Question: How does the periodic table of topological phases follow from counting Dirac masses?

I have read that for H = Σ kᵢγᵢ + mγ₀ the allowed masses form a space R_(s−d), where s numbers the symmetry class and d is the dimension. Why does the difference s − d appear, where does the period 8 come from, and what changes when k lives on a Brillouin torus? Can this be derived in two independent ways, and what does it give for the odd-parity pairing model of CuₓBi₂Se₃, in class DIII with d = 3?

Answer

CONVENTIONS AND RESULT

Let H(k) be a finite Hermitian matrix, continuous in k, with no zero eigenvalue. Moving each eigenvalue to its sign preserves the gap and the symmetries, so we may flatten H to H² = 1. Time reversal T and particle-hole conjugation P are antiunitary, square to ±1, and act as

T H(k) T⁻¹ = H(−k),  P H(k) P⁻¹ = −H(−k).

When both are present we choose their phases so that TP = PT. The chiral operator Γ is then TP if T²P² = +1 and −iTP if T²P² = −1. It is Hermitian, squares to 1 and anticommutes with H. The eight real classes have T, P or both. The complex classes have neither: A (s = 0) has no symmetry, and AIII (s = 1) has Γ alone.

Two families with the same symmetry operators are stably equivalent if, after the same extra bands are added to both, one can be deformed into the other with gap and symmetries intact. Differences of families on a momentum space X form an abelian group G_s(X) under direct sum. If X is not compact, the two families in a difference must agree at infinity. We use the splitting lemma of K-theory: if X retracts onto a closed subset Y by a proper map respecting k → −k, then G_s(X) = G_s(Y) ⊕ G_s(X∖Y). A map is proper if preimages of compact sets are compact. Collapsing a circle factor of X to its point kᵢ = π is such a retraction, since the circle is compact and π ≡ −π on it.

In the Dirac Hamiltonian, m > 0 and γ₀, γ₁, …, γ_d are anticommuting Hermitian matrices of square 1, so H² = k² + m². The γᵢ with i ≥ 1 are fixed, and a "mass" is a choice of γ₀ compatible with the symmetries. For a space of masses, π₀ denotes the group of differences between its components as the matrix size grows.

The result is that the masses form R_(s−d) in the real classes, with the index taken mod 8, and C_(s−d) in the complex classes, with the index taken mod 2. Their groups are

π₀(R₀), …, π₀(R₇) = Z, Z₂, Z₂, 0, 2Z, 0, 0, 0,
π₀(C₀), π₀(C₁) = Z, 0.

Here 2Z is isomorphic to Z, and the label records a count that is even. With a dot for an absent symmetry, the table reads

    s  class  T²  P²   d=0  d=1  d=2  d=3
    0  AI     +   ·    Z    0    0    0
    1  BDI    +   +    Z₂   Z    0    0
    2  D      ·   +    Z₂   Z₂   Z    0
    3  DIII   −   +    0    Z₂   Z₂   Z
    4  AII    −   ·    2Z   0    Z₂   Z₂
    5  CII    −   −    0    2Z   0    Z₂
    6  C      ·   −    0    0    2Z   0
    7  CI     +   −    0    0    0    2Z

    0  A      ·   ·    Z    0    Z    0
    1  AIII   ·   ·    0    Z    0    Z

On the torus 𝕋ᵈ,

G_s(𝕋ᵈ) = ⊕ⱼ [binomial(d,j) copies of π₀(R_(s−j))],  j = 0, …, d,  (1)

with C in place of R for the complex classes.

Below, K is complex conjugation and τ₁, τ₂, τ₃ are Pauli matrices. ℝ(n), ℂ(n) and ℍ(n) are the n×n real, complex and quaternionic matrices, and Sp(N) is the unitary group in ℍ(N).

ROUTE 1: EXTENDING A CLIFFORD ALGEBRA

Step 1. Turn the symmetries into generators.

Regard the Hilbert space as a real vector space, and write J for multiplication by i. Then T and P are real orthogonal maps that anticommute with J. Comparing powers of k in the symmetry conditions shows that T anticommutes with γᵢ and commutes with γ₀, while P commutes with γᵢ and anticommutes with γ₀.

These rules give sets of mutually anticommuting operators:

    symmetry   fixed generators      new generator
    T alone    T, TJ, γᵢ             Jγ₀
    P alone    P, PJ, Jγᵢ            γ₀
    T and P    P, PJ, TPJ, Jγᵢ       γ₀

Their squares follow from (TJ)² = T², (PJ)² = P², (TPJ)² = −T²P² and (Jγ)² = −1. In each row the product of the first two generators is ±J. Any orthogonal operator that anticommutes with both is therefore complex-linear, and choosing a mass is equivalent to choosing the new generator.

Let (p,q) mean that p fixed generators square to −1 and q square to +1. Define Rₙ as the space of ways to add a positive generator to (0,n).

Step 2. Reduce every problem to some Rₙ.

Three changes of generators suffice.

(a) Remove a pair. Let e₋ and e₊ be fixed generators with squares −1 and +1. Their product W = e₋e₊ has W² = 1 and commutes with all other generators, including the new one. It anticommutes with e₋, which thus exchanges its two eigenspaces. Every other generator is determined by its restriction to W = +1, because it anticommutes with e₋, and every such restriction extends by the same rule. Hence (p,q) and (p−1,q−1) have the same space of extensions, and adding a positive generator to (p,q) gives R_(q−p).

(b) Reverse four signs. Take four fixed generators with equal squares and put w = e₁e₂e₃e₄. Then w² = 1, and w anticommutes with these four and commutes with the rest. Replacing each of the four eᵢ by eᵢw preserves anticommutation and reverses its square. Thus (0,n+8) is equivalent to (4,n+4), and by (a) to (0,n). This proves R_(n+8) = Rₙ and gives meaning to negative indices.

(c) Change the sign of the new generator. Pick a fixed positive generator e₊, first adding a pair by (a) if there is none. Replace every other generator e by ee₊, which has (ee₊)² = −e². Adding a negative generator to (p,q) becomes adding a positive one to (q−1,p+1), which gives R_(p+2−q).

Step 3. Count the signs.

    class  (p,q)     new square   index of R
    AI     (0,d+2)   −1           −d
    BDI    (d+1,2)   +1           1−d
    D      (d,2)     +1           2−d
    DIII   (d,3)     +1           3−d
    AII    (2,d)     −1           4−d
    CII    (d+3,0)   +1           −3−d ≡ 5−d
    C      (d+2,0)   +1           −2−d ≡ 6−d
    CI     (d+2,1)   +1           −1−d ≡ 7−d

In every row the index is s − d mod 8.

Step 4. Identify the spaces.

Let Aₙ be the real algebra with n positive anticommuting generators. The structure theorem for Clifford algebras gives the algebras listed below. For n = 0, …, 8 their irreducible representations have real dimensions 1, 1, 2, 4, 8, 8, 16, 16, 16.

By Schur's lemma, the orthogonal maps that commute with N copies of an irreducible representation form O(N), U(N) or Sp(N), for an algebra of real, complex or quaternionic matrices respectively. Two extensions that give equivalent representations of A_(n+1) are conjugate by an orthogonal map commuting with Aₙ. Each equivalence class is therefore the group commuting with Aₙ divided by the group commuting with A_(n+1). The dimensions fix the multiplicities:

    n  Aₙ → A_(n+1)          Rₙ                      π₀
    0  ℝ → ℝ⊕ℝ               O(N)/[O(a)×O(N−a)]      Z
    1  ℝ⊕ℝ → ℝ(2)            O(N)                    Z₂
    2  ℝ(2) → ℂ(2)           O(2N)/U(N)              Z₂
    3  ℂ(2) → ℍ(2)           U(2N)/Sp(N)             0
    4  ℍ(2) → ℍ(2)⊕ℍ(2)      Sp(N)/[Sp(a)×Sp(N−a)]   2Z
    5  ℍ(2)⊕ℍ(2) → ℍ(4)      Sp(N)                   0
    6  ℍ(4) → ℂ(8)           Sp(N)/U(N)              0
    7  ℂ(8) → ℝ(16)          U(N)/O(N)               0

In rows 0 and 4 the larger algebra has two inequivalent irreducible representations, and Rₙ is the union over the multiplicity a of one of them. Each a labels one connected Grassmannian, so differences of a give the integers. In row 4, a quaternionic dimensions amount to 2a complex ones, hence the label 2Z.

In rows 1 and 5 the quotient is a product of two equal groups divided by its diagonal. O(N) has two components. So has O(2N)/U(N), since the connected group U(N) lies inside SO(2N). Rows 3, 5, 6 and 7 are quotients of connected groups and are connected.

In the complex classes the fixed generators are the γᵢ, together with Γ in AIII, so there are s + d of them. A factor i reverses any square, and (a) then removes any two. With none left, the mass is a Hermitian matrix of square 1, and these form C₀, the union of the spaces U(N)/[U(a)×U(N−a)]. With one left, written as τ₃, the mass is off-diagonal with a unitary block, so C₁ = U(N). The groups are Z and 0, and s + d ≡ s − d mod 2.

Step 5. Pass to the torus.

The Atiyah–Bott–Shapiro theorem, in its form for spaces with the involution k → −k, says that in the stable sense differences of Dirac masses represent each element of G_s(ℝʲ) once. Thus G_s(ℝʲ) = π₀(R_(s−j)).

Let rᵢ act on a family by setting kᵢ = π. The rᵢ are commuting projectors on G_s(𝕋ᵈ). Expanding

1 = Πᵢ [rᵢ + (1 − rᵢ)]

splits the group into one summand for each subset S of the axes, with the factor 1 − rᵢ for i in S and rᵢ otherwise. Its classes depend on the j momenta in S and vanish when any of these equals π. The splitting lemma, applied to one axis at a time, identifies this summand with the group of the open cell (−π,π)ʲ, which is G_s(ℝʲ). There are binomial(d,j) subsets of size j, which proves (1).

For two masses γ₀ and γ₀′, a lattice representative is

H_S = Σ sin kᵢ γᵢ + fγ₀ + (1 − f)γ₀′,  f = Π cos²(kᵢ/2),  (2)

with sum and product over S. Its square is Σ sin²kᵢ plus the square of the mass term. Where all the sines vanish, f is 0 or 1, so H_S is gapped. It has the mass γ₀ at k = 0 and the reference mass γ₀′ on the faces kᵢ = π.

ROUTE 2: SUSPENSION FROM ZERO DIMENSIONS

Step 1. Classify single matrices.

For d = 0 we need the Hermitian matrices with H² = 1 in each class. In a chiral class, take Γ = τ₃, so that H is off-diagonal with a unitary block D.

AI: With T = K, H is real symmetric. It is fixed by its negative eigenspace, a point of a real Grassmannian. The dimension of that space is the invariant, giving Z.

BDI: T commutes with Γ, so D can be taken real and lies in O(N). The sign of det D gives Z₂.

D: With P = K, H = iA, where A is real, antisymmetric and orthogonal. Such complex structures form O(2N)/U(N), and the sign of the Pfaffian of A gives Z₂.

DIII: Again H = iA, and now T = εK with ε real and ε² = −1. Time reversal makes A anticommute with ε. With ε as the imaginary unit, A is an antiunitary map of square −1. These form the connected space U(2N)/Sp(N).

AII: T² = −1 makes the negative eigenspace quaternionic, a point of a quaternionic Grassmannian. Its complex dimension is even by Kramers' theorem, giving 2Z.

CII: T commutes with Γ and squares to −1, so D lies in the connected group Sp(N).

C: The matrix iH commutes with P and squares to −1. It is a quaternion-linear complex structure, and these form the connected space Sp(N)/U(N).

CI: T anticommutes with Γ, and T = τ₁K makes D symmetric. Symmetric unitary matrices form the connected space U(N)/O(N).

Call these eight spaces R₀, …, R₇. Without antiunitary symmetry, class A gives the complex Grassmannians C₀, with group Z, and AIII gives the connected space C₁ = U(N).

Step 2. Add one momentum and move on by one class.

Let H(k) be any flattened family, and let θ in [−π/2, π/2] be a new momentum, which the symmetries send to −θ. If the class is chiral, define

H′ = cos θ H(k) + sin θ Γ.  (3)

The two terms anticommute, so H′² = 1. Since sin θ is odd, T survives if it anticommutes with Γ, and P survives if it commutes with Γ.

For T²P² = +1, Γ = TP commutes with both operators, so P survives: BDI → D and CII → C. For T²P² = −1, the factor i in Γ makes it anticommute with both, so T survives: DIII → AII and CI → AI.

If the class has T alone, double the space and define

H′ = cos θ H(k)τ₃ + sin θ τ₂.  (4)

Because τ₂ is imaginary, T remains a symmetry. The matrix τ₁ anticommutes with H′, so P′ = τ₁T is a particle-hole symmetry with P′² = T². This gives AI → BDI and AII → CII.

If the class has P alone, define

H′ = cos θ H(k)τ₃ + sin θ τ₁.  (5)

Now P remains a symmetry and τ₂ anticommutes with H′. The operator T′ = iτ₂P is a time reversal with T′² = −P². This gives D → DIII and C → CI.

In all eight cases s increases by one, and after eight steps the class returns to itself. For the complex classes, (4) sends A to AIII and (3) sends AIII to A, a cycle of length two.

Step 3. Recover the masses.

To first order in θ, each of (3)–(5) adds one kinetic term to a Dirac Hamiltonian, and this operation can be undone. In a non-chiral class, the last kinetic matrix γ_d anticommutes with the rest of the Hamiltonian and serves as its chiral operator, which undoes (3). In a chiral class, Γ and γ_d can be written as τ₁ and τ₂, in the order required by (4) or (5). Everything that anticommutes with both is τ₃ times a matrix on half the space, which undoes the doubling.

The masses for (s,d) thus correspond one to one with those for (s−1,d−1). After d steps they are the single matrices of class s − d, which form R_(s−d), or C_(s−d) in the complex case.

Step 4. Include all families.

At θ = ±π/2 the matrix H′ does not depend on H. The difference of two suspended families therefore vanishes at both ends. Identifying the open interval with ℝ, we obtain a homomorphism

G_s(X) → G_(s+1)(X×ℝ).  (6)

Atiyah's (1,1) periodicity theorem says that (6) is an isomorphism of stable groups for locally compact X, which includes products of circles and lines. Complex Bott periodicity gives the same statement for A and AIII. Applying it d times yields

G_s(ℝᵈ) = G_(s−d)(point) = π₀(R_(s−d)).

Forgetting T and P commutes with suspension, up to a rotation of the τ matrices. The Kramers factor of Step 1 therefore persists: for s − d ≡ 4 the generator maps to twice the generator of the corresponding complex class.

Step 5. Build the torus one circle at a time.

The torus 𝕋ᵈ retracts onto its slice k_d = π, and the complement of that slice is 𝕋ᵈ⁻¹×ℝ. The splitting lemma and (6) give

G_s(𝕋ᵈ) = G_s(𝕋ᵈ⁻¹) ⊕ G_(s−1)(𝕋ᵈ⁻¹).

Equation (1) holds for d = 0 by Step 1. If it holds for d − 1, the first term contains binomial(d−1,j) copies of π₀(R_(s−j)) and the second contains binomial(d−1,j−1). By Pascal's rule they add up to binomial(d,j), which proves (1) again.

THE ODD-PARITY MODEL

For DIII with d = 3, the terms j = 3, 2, 1, 0 of (1) give

G₃(𝕋³) = Z ⊕ (Z₂)³ ⊕ (Z₂)³ ⊕ 0.

There is one strong integer ν, together with three indices from planes and three from lines.

Take a two-orbital lattice model with Pauli matrices η for orbital, σ for spin and τ for particle and hole. Its form and parameters are assumed, so the results belong to the model and make no claim about the compound. With the coefficient of sin kᵢ as the energy unit,

H = (h − μ)τ₃ + Δχτ₁,
h = Σ sin kᵢ αᵢ + Mβ,  M = M₀ + B Σ (1 − cos kᵢ),
α₁ = η₃σ₂, α₂ = −η₃σ₁, α₃ = η₂, β = η₁, χ = η₂σ₃.

Here μ is the chemical potential, and M₀, B and the pairing amplitude Δ are positive. Inversion acts as β, and βχβ = −χ makes the pairing odd. The symmetries are T = iσ₂K, P = σ₂τ₂K and Γ = τ₂, so T² = −1 and P² = +1.

Put u² = Σ sin²kᵢ, ρ² = μ² + Δ² and Q = βτ₃χτ₁. Then

H² = u² + M² + ρ² − 2μh + 2MΔQ.

Since h² = u² + M², Q² = 1 and hQ = −Qh, the energies obey

E±² = u² + M² + ρ² ± 2√[μ²(u² + M²) + M²Δ²],
E₊²E₋² = (u² + M² − ρ²)² + 4u²Δ².

The gap closes if and only if u = 0 and M = ρ. We may therefore turn μ to zero at fixed ρ, keeping Δ positive, without changing the phase. With γᵢ = αᵢτ₃ the result is

H = Σ sin kᵢ γᵢ + (M + ρQ)βτ₃.

Q commutes with this H and with T and P, so there are two 4×4 blocks with mass parameters M ± ρ.

Assume M₀ = 1, B = 1, μ = 2 and Δ = 0.2. Then ρ = 2.01 lies between M₀ and M₀ + 2B = 3. On every face kᵢ = π both mass parameters are positive, so there H deforms to the constant reference γ₀′ = βτ₃. All six Z₂ indices vanish. At k = 0 the flattened mass is γ₀ = Qβτ₃, and H deforms to (2) with these two masses.

By Route 1, the two irreducible representations are 4×4 and are distinguished by Ω = Γγ₁γ₂γ₃γ₀ = ±1. Let a count the blocks with Ω = −1. The reference mass gives Ω′ = −Q, which is traceless, while γ₀ gives Ω = −1 on all eight states. Hence

ν = a − a′ = (tr Ω′ − tr Ω)/8 = 1.

By Route 2, the triple suspensions of the numbers +1 and −1 cover the two hemispheres of a 3-sphere, so the generator has degree ±1. The block Q = +1 has a positive mass parameter everywhere and is trivial. The block Q = −1 defines the vector n = (M − ρ, sin k₁, sin k₂, sin k₃). With the orientation chosen to match Route 1,

ν = −(1/(2π²)) ∫ det(n, ∂₁n, ∂₂n, ∂₃n)/|n|⁴ d³k,

where the integral runs over the torus. The direction (−1,0,0,0) has the single preimage k = 0, where the determinant is M₀ − ρ < 0. The map n/|n| thus has degree −1, and again ν = 1.

How far can μ move before the phase changes? The plot shows the mass parameter M − ρ of the block Q = −1 against μ at the momenta with u = 0, where each kᵢ is 0 or π, for M₀ = 1, B = 1 and Δ = 0.2; the gap closes wherever a curve crosses zero. Between the first two crossings, at μ = 0.980 and μ = 2.99, only the mass at k = 0 is negative, so ν = 1 throughout that interval.

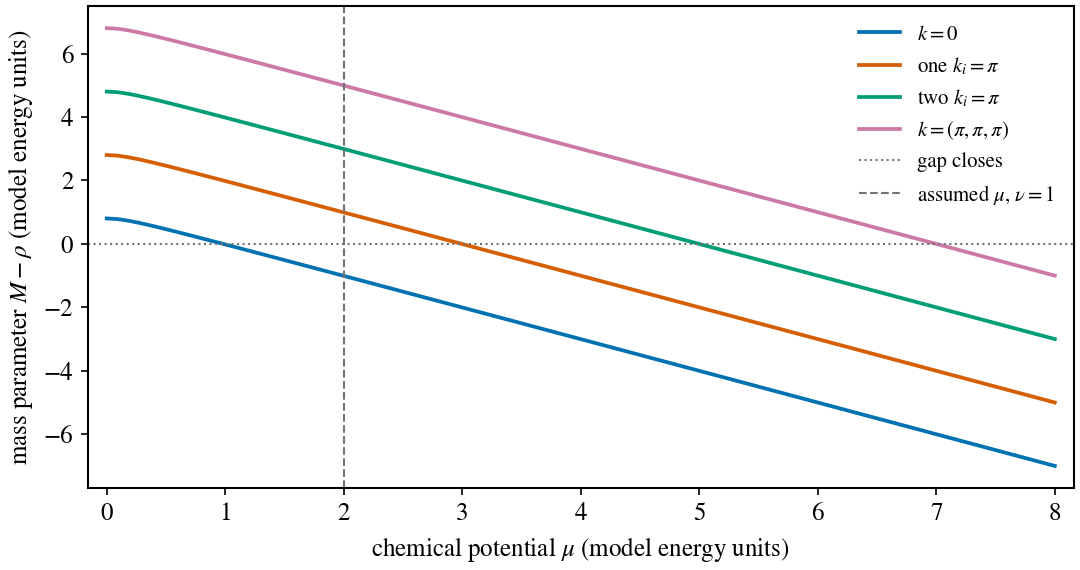

WHAT EACH ROUTE ASSUMES

Both routes assume a gapped single-particle or Bogoliubov–de Gennes matrix, with no imposed symmetry beyond T, P, Γ and translations. Both use stable equivalence, so the groups describe differences from a reference when bands may be added freely. For (1), both need lattice translations to define the torus, and both use the splitting lemma.

Route 1 starts from the Dirac form and uses the structure theorem for Clifford algebras and Schur's lemma. Its mass spaces and its period 8, which comes from reversing four signs, follow from algebra. It needs the Atiyah–Bott–Shapiro theorem to conclude that Dirac masses represent all gapped families and that distinct mass classes stay distinct among them.

Route 2 starts from arbitrary continuous families and uses normal forms of single matrices in place of the classification of Clifford algebras. Its period 8 is the length of the cycle of symmetry classes under (3)–(5). It needs the periodicity theorem to conclude that suspension reaches every stable class and merges none.

The two routes obtain the spaces R_(s−d) independently. Their extensions from Dirac masses to all band structures rest on two forms of Bott periodicity.